A model velocity, random but with a damped, oscillating correlation and a known mean of zero, is sampled at equal time steps. It is a statistical model, not the motion of a particle bound in a well. From $N$ samples, the correlation $C(47)$ between values 47 steps apart is estimated by summing the $N-47$ available products. Dividing the sum by $N-47$ gives $U$; dividing by $N$ gives $B$. The figure shows the errors expected from theory, but its legend withholds $N$ for each run.

**1. Why do the solid curves level off while the dashed line keeps falling?**

Averaging $R$ independent trajectories reduces random scatter as $1/\sqrt{R}$, and the dashed line contains nothing else. $B$ also divides $N-47$ products by $N$, so its average is too small by the fraction $f=47/N$. Every trajectory shares that deficit, and averaging leaves it untouched. The plateau height is therefore $f\,C(47)$.

**2. How many samples does a trajectory of run 1 contain?**

Compare the right-hand end of the salmon curve with the dotted line, which marks the exact correlation at 0.39. Their ratio is $f$ itself. It comes out just under one half, so $N$ is just over twice 47: about 100 samples.

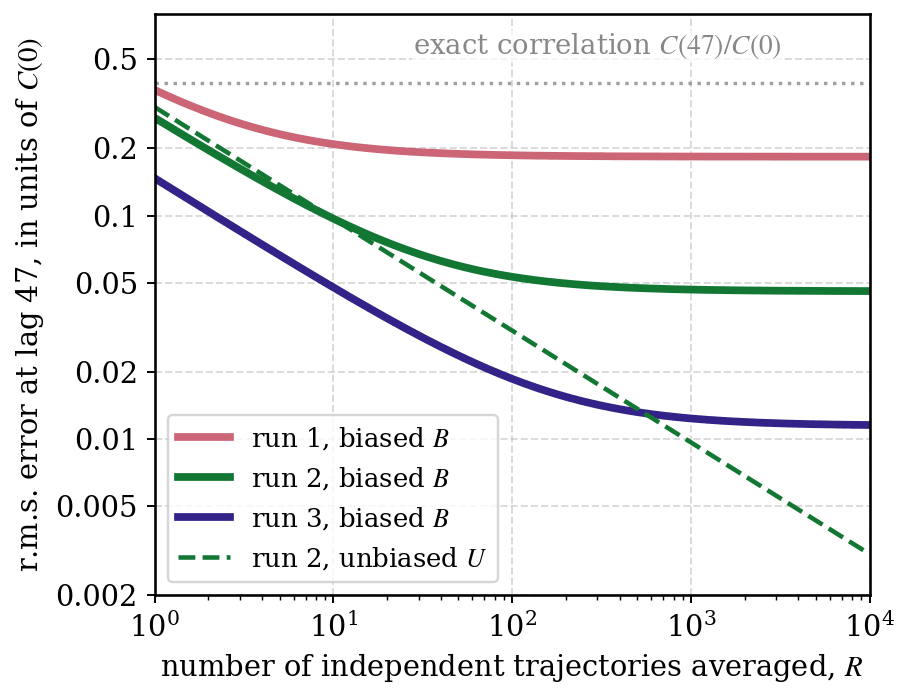

**3. How much longer are runs 2 and 3? Answer without using the dotted line.**

All three plateaus contain the same $C(47)$, so their ratios depend only on $N$. At the right edge, the vertical step from salmon to green matches the step from green to dark blue. On a logarithmic axis, equal steps mean equal factors. Each step spans the distance between the ticks at 0.2 and 0.05, a factor of four. The runs therefore lengthen fourfold each time, to about 400 and then 1600 samples.

**4. Suppose the figure ended at $R=20$, before the green plateau. Could you still find $N$ for run 2?**

Yes, from the height $h$ at which the two green curves cross. There the scatter of $U$ equals $h$. The scatter of $B$ is smaller, $(1-f)h$, because $B=(1-f)U$, but its bias makes up the difference. Squared errors add, so with $C=0.39$, in the units of the axis,

$$f^2C^2+(1-f)^2h^2=h^2 \quad\Rightarrow\quad f=\frac{2h^2}{C^2+h^2}.$$

Reading $h\approx0.1$ gives $f\approx0.02/0.162\approx0.123$, hence $N\approx380$. This agrees with the plateau result within reading accuracy: $h$ enters almost as its square, so a 5% misreading shifts $N$ by nearly 10%. The number of trajectories at the crossing never enters the formula, nor does any detail of how the scatter arises.